The Ewald-curvature correction for a rotated transmission grating

A transmission small-angle X-ray measurement samples the Fourier transform of a line grating at points (qx, qz). The pitch fixes qx, and the rotation of the sample selects qz. The problems below find qz for each diffraction order, separate the part that comes from the curvature of the Ewald sphere, and work out what omitting that part does to the measured tilt and height of the lines.

Conventions and premises

The axes are fixed to the sample: x runs across the lines, y along them, and z along the sample normal, pointing downstream. The pitch is p. The sample is rotated about y, so that the incident wave vector in the sample frame is

K = k (sin ω, 0, cos ω), with k = 2π/λ = E/(ħc).

Here λ is the wavelength, E the photon energy and |ω| < π/2. A positive ω inclines the beam toward +x as seen from the sample. The outgoing wave vector is K′, and the scattering vector is q = K′ − K. Angles in formulas are in radians, and sinc v means (sin v)/v.

All results rest on four premises.

(a) The incident beam is a monochromatic plane wave and the scattering is elastic.

(b) The first Born approximation applies, with the vacuum wave number k inside the sample. The amplitude is then proportional to ∫ρ(r) exp(−iq·r) d³r, where ρ is the scattering-length density.

(c) The lines are identical and uniform along y, many of them are illuminated, and their support is laterally uniform.

(d) Intensities have been divided by the factors for absorption, polarization and illumination geometry, so that they are proportional to the squared magnitude of the amplitude.

Problem 1. What the grating offers in reciprocal space

Each line has width w, height H and uniform density contrast ρ₀ against its surroundings. Its axis leans from z toward +x by an angle β, so that one line occupies |z| < H/2, |x − z tan β| < w/2. Find the allowed values of qx and the dependence of the intensity on qz.

Solution. Uniformity along y gives qy = 0. Line number j is displaced by jp along x and contributes a phase factor exp(−i qx jp). For M lines the geometric sum of these factors has the magnitude |sin(M qx p/2)/sin(qx p/2)|. It reaches M, in peaks whose width falls as 1/M, at

qx = 2πn/p, with n an integer. (1)

The uniform support contributes at qx = 0, and from here on we take n ≠ 0. Each order is thus a rod in reciprocal space, parallel to the qz axis.

The amplitude along a rod is the transform F of one line. Put x′ = x − z tan β. The phase qx x + qz z becomes qx x′ + (qz + qx tan β)z, and the integral splits into one over x′ and one over z:

F = ρ₀ w H sinc(qx w/2) sinc[H(qz + qx tan β)/2]. (2)

The first sinc factor is constant along a rod. It extinguishes the order when nw/p is a nonzero integer. For any other order, the intensity divided by its maximum along the rod is

S = sinc² v, with v = H(qz + qx tan β)/2. (3)

The main maximum lies at qz = −qx tan β and carries the tilt. The zeros lie at v = mπ, with m a nonzero integer. On either side of the main maximum they are 2π/H apart in qz and carry the height. We call this spacing one fringe.

Problem 2. Where a given rotation samples the rod

Find the qz at which order n is observed in transmission at the rotation ω.

Solution. The outgoing wave vector has the components k sin ω + qx along x and k cos ω + qz along z. Elastic scattering requires its length to be k:

(k sin ω + qx)² + (k cos ω + qz)² = k². (4)

In the (qx, qz) plane this is a circle of radius k through the origin, centered on −K. It is the section of the Ewald sphere with the plane qy = 0. A rod cuts it twice when |k sin ω + qx| < k. The transmitted wave travels toward +z, which selects the positive root for k cos ω + qz:

qz = √[k² − (k sin ω + qx)²] − k cos ω. (5)

Equations (1) and (5) together are the reciprocal map: they assign a point (qx, qz) to each pair (n, ω). If φ is the angle of the outgoing beam from z, with the same sign convention as ω and |φ| < π/2, the same map reads

sin φ = sin ω + qx/k, qz = k(cos φ − cos ω). (6)

Problem 3. The flat map and the sign of its error

Replace the circle by its tangent at the origin. Find the resulting value Q of qz, and find on which side of Q the point given by (5) lies.

Solution. Multiply out (4), cancel k² and divide by 2k:

qx sin ω + qz cos ω = −(qx² + qz²)/(2k).

The tangent at the origin is obtained by dropping the quadratic right-hand side. It is the line perpendicular to the incident beam, and it cuts the rod at

Q = −qx tan ω. (7)

We call (7) the flat map. Define its error as D = Q − qz. Keeping the right-hand side and dividing by cos ω gives

D = (qx² + qz²)/(2k cos ω). (8)

This is positive for each transmitted order with n ≠ 0. The sampled point therefore lies below the flat-map point, whatever the signs of n and ω.

Equation (8) also gives a first estimate of D. Inserting qz ≈ Q on the right turns qx² + qz² into qx²/cos²ω, so that D ≈ qx²/(2k cos³ω). Two powers of the cosine arise because the rotation moves the sampled point farther from the origin. The third arises because the gap between circle and tangent is measured along the rod, which makes the angle ω with the beam.

Problem 4. The expansion and a bound on its remainder

Expand (5) in powers of qx through the third order. State where the series converges, and bound the error made by stopping after the quadratic term.

Solution. Let g(u) = √(k² − u²). Then (5) is qz = g(k sin ω + qx) − g(k sin ω). Successive differentiation gives

g′ = −u/g,
g″ = −1/g − u²/g³ = −k²/g³,
g‴ = −3k²u/g⁵.

At u = k sin ω we have g = k cos ω, and the three derivatives are −tan ω, −1/(k cos³ω) and −3 sin ω/(k² cos⁵ω). Taylor's series is therefore

qz = −qx tan ω − qx²/(2k cos³ω) − qx³ sin ω/(2k² cos⁵ω) − … (9)

The first term is the flat map. The second is the Ewald-curvature correction, and it agrees with the estimate of Problem 3. We write it as −D₂, where by (1)

D₂ = qx²/(2k cos³ω) = πn²λ/(p² cos³ω). (10)

The flat term is odd in n, whereas D₂ is even in n and grows as n². The ratio of the cubic to the quadratic term is qx sin ω/(k cos²ω).

The square root has its branch points at u = ±k. The nearer one lies at a distance k(1 − |sin ω|) from the point of expansion, so the series converges for |qx| < k(1 − |sin ω|).

For the remainder R = qz − (Q − D₂), Lagrange's form of Taylor's theorem gives R = g‴(u) qx³/6 at some u between k sin ω and k sin φ. Write this u as k sin χ, with χ between ω and φ. Then R = −qx³ sin χ/(2k² cos⁵χ). The function sin χ/cos⁵χ is odd and increases from 0 to π/2, so

|R| ≤ |qx|³ sin χ₀/(2k² cos⁵χ₀), (11)

where χ₀ is the larger of |ω| and |φ|.

Problem 5. The correction as an angle

Express the map through the scattering angle, and find the rotation that brings a chosen point (qx, qz) onto the Ewald circle.

Solution. Define the signed scattering angle 2θ = φ − ω. By (6), θ has the sign of n. Put φ = ω + 2θ in (6) and convert the differences of sines and cosines into products:

qx = 2k sin θ cos(ω + θ),
qz = −2k sin θ sin(ω + θ).

Their ratio gives

qz = −qx tan(ω + θ). (12)

This is the flat map with ω replaced by ω + θ, and it holds without any expansion. The curvature thus acts as an extra rotation by half the scattering angle. Since θ changes sign with n, no single shift of the zero of the rotation stage can absorb it for all orders.

To invert the map, define ψ = −arctan(qz/qx). Equation (12) says that ω + θ = ψ, and the expression for qx then gives sin θ = qx/(2k cos ψ). The required rotation is

ω = ψ − arcsin[qx/(2k cos ψ)]. (13)

The incident and outgoing beams make the angles ψ − θ and ψ + θ with z. The point is therefore accessible in transmission when the arcsine exists and |ψ| + |θ| < π/2.

Problem 6. False tilt and unequal pairs of orders

(i) Find the rotation ωₙ at which order n has its main maximum, and the tilt that the flat map would infer from it. (ii) Compare the intensities of the orders +n and −n at one and the same rotation.

Solution. (i) By (3) the main maximum lies at qz = −qx tan β, which means ψ = β. Equation (13) gives

ωₙ = β − θₙ, with sin θₙ = nλ/(2p cos β). (14)

The flat map puts the maximum at −qx tan ω = −qx tan β, that is at ω = β. It therefore reports ωₙ as the tilt and is wrong by −θₙ. This error contains neither H nor w, and it is present for upright lines too.

Because θₙ is odd in n, the two members of a pair separate the tilt from the curvature:

β = (ωₙ + ω₋ₙ)/2, θₙ = (ω₋ₙ − ωₙ)/2. (15)

An offset in the zero of the stage adds equally to both readings. It enters the first of these results and cancels from the second.

(ii) Take n > 0 and let v₀ = (πnH/p)(tan β − tan ω). The flat map gives v = +v₀ for order +n and v = −v₀ for order −n. Since S is even in v, it predicts equal intensities for the pair at any rotation and any tilt.

With the quadratic term included, v = ±v₀ − HD₂/2. Using the evenness of S once more, the two intensities are

S₊ = S(v₀ − HD₂/2), S₋ = S(v₀ + HD₂/2).

To first order in HD₂ their difference is

S₊ − S₋ ≈ −HD₂ S′(v₀), (16)

where S′ = dS/dv. No choice of w, H or β in (2) reproduces this difference as long as the flat map is used.

Problem 7. Fringe shift and false height

(i) Express the error of the flat map in fringes, and find the orders for which it stays below a tolerance ε. (ii) Find the height that the flat map infers from the local spacing of the fringes.

Solution. (i) One fringe is 2π/H, so the shift in fringes is N = DH/(2π). With D ≈ D₂ from (10),

N ≈ n²λH/(2p² cos³ω). (17)

To this order the condition N ≤ ε becomes

|n| ≤ √[2εp² cos³ω/(λH)]. (18)

At a fixed order and rotation, halving the pitch multiplies the shift (17) by four, and doubling the height multiplies it by two.

(ii) The phase 2v advances by 2π from one zero to the next, and its slope against qz is H. An analysis that plots the data against Q takes the slope of 2v against Q as the height. Along one order, this apparent height is

Hₐ = H (dqz/dω)/(dQ/dω).

Differentiating (5) and using (6) gives dqz/dω = −k cos ω (tan φ − tan ω), while (7) gives dQ/dω = −qx/cos²ω. Hence

Hₐ/H = k cos³ω (tan φ − tan ω)/qx. (19)

For the leading error, differentiate the first two terms of (9) instead. The quadratic term contributes −3qx² sin ω/(2k cos⁴ω) to dqz/dω, so that

Hₐ/H ≈ 1 + 3qx sin ω/(2k cos²ω) = 1 + 3nλ sin ω/(2p cos²ω). (20)

This leading error is odd in n and odd in ω. It overstates the height when n and ω have the same sign and understates it when their signs differ. It cancels from the mean over the orders +n and −n.

Problem 8. Tungsten lines on a fine pitch

Tungsten lines of pitch 28 nm are measured in transmission with line radiation of photon energy 24 keV. The orders up to |n| = 5 are recorded for rotations up to ±60°. Treat the lines as the model of Problem 1, with an assumed height of 100 nm, an assumed width of 12 nm and an assumed tilt of 0.5°. The tolerance on the map is ε = 0.05 fringe.

(i) Tabulate the curvature correction. (ii) Decide whether the flat map and the two-term map qz ≈ Q − D₂ meet the tolerance. (iii) Find the errors in tilt and height that the flat map causes. (iv) Compare the orders +5 and −5 at ω = 2.5°.

Solution. The contrast ρ₀ cancels from S, so no material constant of tungsten is needed. The values of Q, D₂ and D follow from the pitch, the photon energy and the rotation. Results that involve H, w or β belong to the model.

(i) The wavelength is λ = 0.05166 nm and the wave number is k = 121.6 nm⁻¹. The rods are 2π/p = 0.2244 nm⁻¹ apart, and one fringe is 0.0628 nm⁻¹. Since w/p = 3/7, none of the recorded orders is extinguished.

The largest |qx| is 1.122 nm⁻¹. It lies below the smallest radius of convergence in the scan, k(1 − |sin ω|) = 16.3 nm⁻¹, so the series (9) converges for all the data.

In the table, Q comes from (7), D₂ from (10), D from the closed form (5), and N = DH/(2π). The columns Q, D₂ and D are in nm⁻¹.

n | ω | Q | D₂ | D | N
+1 | 0° | 0 | 2.07 × 10⁻⁴ | 2.07 × 10⁻⁴ | 0.00329
+5 | 0° | 0 | 0.00518 | 0.00518 | 0.0824
+1 | 60° | −0.3887 | 0.00166 | 0.00167 | 0.0265
+3 | 60° | −1.166 | 0.0149 | 0.0152 | 0.242
+5 | 60° | −1.943 | 0.0414 | 0.0428 | 0.681
−5 | 60° | 1.943 | 0.0414 | 0.0401 | 0.639

Rotating from normal incidence to 60° multiplies D₂ by 8. For order +5 at that rotation, D is 2.2 % of |Q|, yet it amounts to more than half a fringe. The values of D for the orders +5 and −5 lie on opposite sides of D₂, as the sign of the cubic term in (9) requires.

(ii) The right-hand side of (18) is 3.90 at normal incidence and 1.38 at 60°. By this criterion the flat map meets the tolerance up to |n| = 3 at normal incidence and up to |n| = 1 at the end of the scan. It does not meet it for the data set as a whole.

For the two-term map, the bound (11) grows with |qx| and with χ₀. Its largest value in the scan is reached for n = +5 and ω = 60°, where χ₀ = φ = 61.07°. There it gives |R| ≤ 0.00158 nm⁻¹, or 0.025 fringe. This is below ε, so the two-term map meets the tolerance at all recorded orders and rotations.

(iii) Equation (14) gives θ₁ = 0.0529° and θ₅ = 0.264°. The main maxima, and with them the tilts that the flat map reports, are

order +1: 0.447°, order −1: 0.553°,
order +5: 0.236°, order −5: 0.764°.

By (15), each pair averages to the model's tilt of 0.5°. That tilt displaces one end of the profile against the other by H tan β = 0.873 nm. Order +5 read with the flat map gives 0.411 nm for this displacement, and order −5 gives 1.33 nm.

For the height, (19) at ω = 60° gives Hₐ = 105.1 nm from order +5 and 95.5 nm from order −5, against the model's 100 nm. The leading formula (20) gives errors of ±4.8 %.

(iv) At ω = 2.5° the flat map predicts S = 0.223 for both orders. The closed form (5), inserted in (3), gives S₊ = 0.129 and S₋ = 0.340. Their difference is −0.211, and the first-order formula (16) gives −0.213. For these model lines the curvature of the Ewald sphere thus makes order −5 stronger than order +5 by a factor of 2.64, at a rotation where the flat map makes them equal.

Inserting (5) in (3) at each rotation gives the curves of S against ω for the orders +5 and −5, plotted for the model lines with H = 100 nm and β = 0.5° at p = 28 nm and E = 24 keV. The flat map predicts one curve for both orders, with its maximum at ω = β, whereas the curvature moves the maximum of order +5 down in ω and that of order −5 up, each by θ₅ = 0.264°. The rotation ω = 2.5° lies on the flank of the main maximum, where these same shifts, which cause the false tilt, make the two intensities unequal.

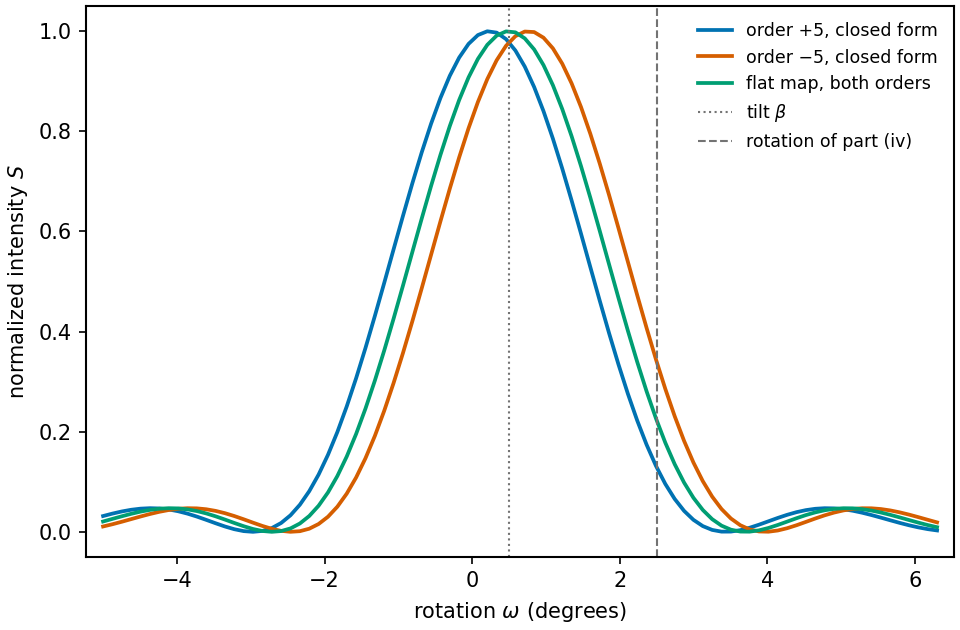

